# Series resistance in transistor nanoprobing: limits and scaling

Two metal probes contact the source and drain of a molybdenum disulfide transistor, and a third contacts its gate. Let $R_s$ and $R_d$ be the total probe and access resistances at source and drain, and let $R_t=R_s+R_d$. How much of the intrinsic transconductance reaches the instrument?

**Premises.** The signals are slow enough for displacement current to be left out. The gate draws no current, there is no body effect, and both resistances are independent of bias. Applied voltages $V_G$ and $V_D$ are measured from the outer terminal of the source probe. The current $I$ is positive from drain to source.

## 1. From internal to measured slope

The transistor itself sees

$$v_{gs}=V_G-IR_s,\qquad v_{ds}=V_D-IR_t .$$

Its current is a smooth function $I=f(v_{gs},v_{ds})$. The intrinsic slopes are $g_m=\partial f/\partial v_{gs}$ and $g_d=\partial f/\partial v_{ds}$, both positive and both taken at the actual internal bias.

**Predict:** if only $V_G$ is changed, does $v_{ds}$ stay fixed?

It does not, because the changed current alters the drop across $R_t$. With $dV_D=0$,

$$dI=g_m(dV_G-R_s\,dI)+g_d(-R_t\,dI).$$

Collecting $dI$ gives the measured transconductance

$$G_m=\frac{dI}{dV_G}=\frac{g_m}{D},\qquad D=1+g_mR_s+g_d(R_s+R_d).$$

Changing $V_D$ at fixed $V_G$ gives the measured output conductance $G_d=g_d/D$ in the same way. Hence $1-G_mR_s-G_dR_t=1/D$, and the correction can be inverted:

$$g_m=\frac{G_m}{1-G_mR_s-G_dR_t}.$$

## 2. Dimensional analysis

The five quantities $G_m,g_m,g_d,R_s,R_d$ share one independent dimension, resistance. They therefore form four independent groups, for instance $G_m/g_m$, $g_mR_s$, $g_dR_s$ and $g_dR_d$.

**Predict:** how many numbers does the circuit need to fix $G_m/g_m$?

The last three groups enter through two combinations, and then through their sum:

$$\frac{G_m}{g_m}=\frac1{1+a+b},\qquad a=g_mR_s,\quad b=g_dR_t .$$

Multiplying both conductances by $s$ and dividing both resistances by $s$ leaves this ratio unchanged. If the resistances stay fixed while both conductances grow by $s$, then $a$ and $b$ grow by $s$.

For $a+b<1$ the geometric series gives the weak-loading regime,

$$G_m=g_m\left[1-(a+b)+(a+b)^2-\dots\right].$$

## 3. One parameter at a time

Vary one parameter $x$ and hold the other three fixed. When $R_s$ is varied, $V_G=v_{gs}+IR_s$ and $V_D=v_{ds}+IR_t$ are readjusted, and when $R_d$ is varied, $V_D$ alone, to keep the internal bias, and with it $g_m$ and $g_d$, unchanged.

**Predict:** what kind of function of $x$ is $D$?

It is a straight line, $D=A+Bx$. The two terms are equal at the crossover $x^*=A/B$. For $x=g_d$, $R_s$ or $R_d$,

$$G_m=\frac{g_m}{A}\left(1-\frac{x}{x^*}+\dots\right)\quad(x\ll x^*),$$

$$G_m=\frac{g_m}{Bx}\left(1-\frac{x^*}{x}+\dots\right)\quad(x\gg x^*).$$

For $x=g_m$ the same brackets apply, with $g_m=x$ in the prefactors. The large-$g_m$ prefactor is then the constant $1/R_s$.

| $x$ | Crossover $x^*$ | Leading form, small $x$ | Leading form, large $x$ |
|---|---|---|---|
| $g_m$ | $(1+g_dR_t)/R_s$ | $g_m/(1+g_dR_t)$ | $1/R_s$ |
| $g_d$ | $(1+g_mR_s)/R_t$ | $g_m/(1+g_mR_s)$ | $g_m/(g_dR_t)$ |
| $R_s$ | $(1+g_dR_d)/(g_m+g_d)$ | $g_m/(1+g_dR_d)$ | $g_m/[(g_m+g_d)R_s]$ |
| $R_d$ | $[1+(g_m+g_d)R_s]/g_d$ | $g_m/[1+(g_m+g_d)R_s]$ | $g_m/(g_dR_d)$ |

At each crossover $Bx^*=A$, so $D$ is twice $A$ and $G_m$ is half its small-$x$ leading form. The large-$x$ form has the same value there as the small-$x$ form.

**Predict:** which resistance drops out as $g_d\to0$?

The drain resistance does, leaving $G_m=g_m/(1+g_mR_s)$. Inverting this shortened formula when $g_d$ is not zero gives

$$\frac{G_m}{1-G_mR_s}=\frac{g_m}{D-g_mR_s}=\frac{g_m}{1+b}.$$

The shortcut thus underestimates $g_m$ by the factor $1+b$.

## 4. If the applied bias is held instead

**Predict:** at fixed $V_G$ and $V_D$, is $1-a-b$ the whole first-order effect of adding resistance?

No: the internal bias moves too. Let a subscript 0 mark values of $f$ and its slopes evaluated at the applied voltages. To first order in the resistances,

$$I=I_0-I_0(R_sg_{m0}+R_tg_{d0})+\dots$$

Differentiate with respect to $V_G$ and use $\partial g_{d0}/\partial V_G=\partial g_{m0}/\partial V_D$:

$$G_m=g_{m0}(1-g_{m0}R_s-g_{d0}R_t)-I_0\left(R_s\frac{\partial g_{m0}}{\partial V_G}+R_t\frac{\partial g_{m0}}{\partial V_D}\right)+\dots$$

The first bracket is the loading of Section 2. The second is the shift of the operating point.

## 5. Numbers for a model transistor

Take a model n-channel molybdenum disulfide transistor with constant threshold $V_T$. With $w=v_{gs}-V_T>0$ and $v=v_{ds}\ge0$, its assumed law is

$$I=k\,q\,(1+\lambda v),\qquad q=\begin{cases}wv-v^2/2,&v<w\\ w^2/2,&v\ge w.\end{cases}$$

Differentiation gives

$$g_m=k(1+\lambda v)\min(w,v),$$

$$g_d=k\left[(1+\lambda v)\max(w-v,0)+\lambda q\right].$$

The assumed parameters are $k=$ 2 × 10⁻⁵ A/V², $\lambda=$ 0.05 V⁻¹, $R_s=$ 10000 Ω and $R_d=$ 15000 Ω. The applied overdrive is $V_G-V_T=$ 2 V. The linear point has $V_D=$ 0.5 V and the saturated point has $V_D=$ 3 V.

**Predict:** which of $a$ and $b$ is larger at each point?

Solve the current law together with the two voltage drops for $I$, then evaluate the slopes at the resulting $w$ and $v$:

| Quantity | Linear point | Saturated point |
|---|---|---|
| $I$ (µA) | 9.47 | 31.5 |
| Internal $w$ (V) | 1.91 | 1.68 |
| Internal $v$ (V) | 0.263 | 2.21 |
| $g_m$ (µS) | 5.34 | 37.4 |
| $g_d$ (µS) | 33.7 | 1.42 |
| $a=g_mR_s$ | 0.0534 | 0.374 |
| $b=g_dR_t$ | 0.843 | 0.0355 |
| $G_m$ (µS) | 2.81 | 26.5 |
| $G_m/g_m$ | 0.527 | 0.709 |
| $G_m/g_{m0}$ | 0.274 | 0.577 |

At the linear point $b$ is larger; at the saturated point $a$ is larger. The same probes therefore load the transistor through different terms. The shortcut of Section 3 returns 54.2 % of the intrinsic $g_m$ at the linear point and 96.6 % at the saturated point.

The ratio $G_m/g_{m0}$ is below $G_m/g_m$ at both points, because the resistive drops also lower the intrinsic transconductance.

**Predict:** at which point can $R_d$ grow further before it halves $G_m$, with the internal bias held?

| Crossover | Linear point | Saturated point |
|---|---|---|
| $g_m^*$ (µS) | 184 | 104 |
| $g_d^*$ (µS) | 42.1 | 55.0 |
| $R_s^*$ (kΩ) | 38.5 | 26.3 |
| $R_d^*$ (kΩ) | 41.2 | 978 |

The saturated point has the larger $R_d^*$, since its $g_d$ is smaller. Its $R_s^*$ is nevertheless smaller than at the linear point. Here "halves" compares $G_m$ with its value at $R_d=0$, or at $R_s=0$ for the source crossover. These values belong to the assumed model.

The plot below shows $G_m$ relative to its value at $R_d=0$ as $R_d$ grows, with $R_s=$ 10000 Ω and the internal bias of each point held fixed. Each curve passes through one half at its own crossover, 41.2 kΩ for the linear point and 978 kΩ for the saturated point. Between these two values the linear point has already lost more than half of its $G_m$, while the saturated point still keeps more than half.

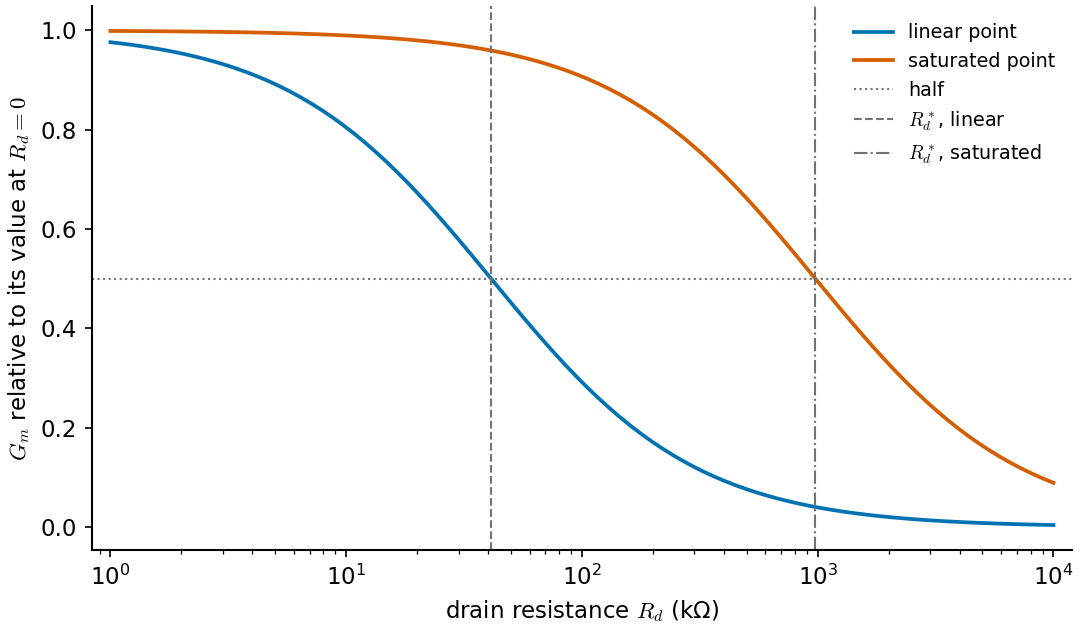

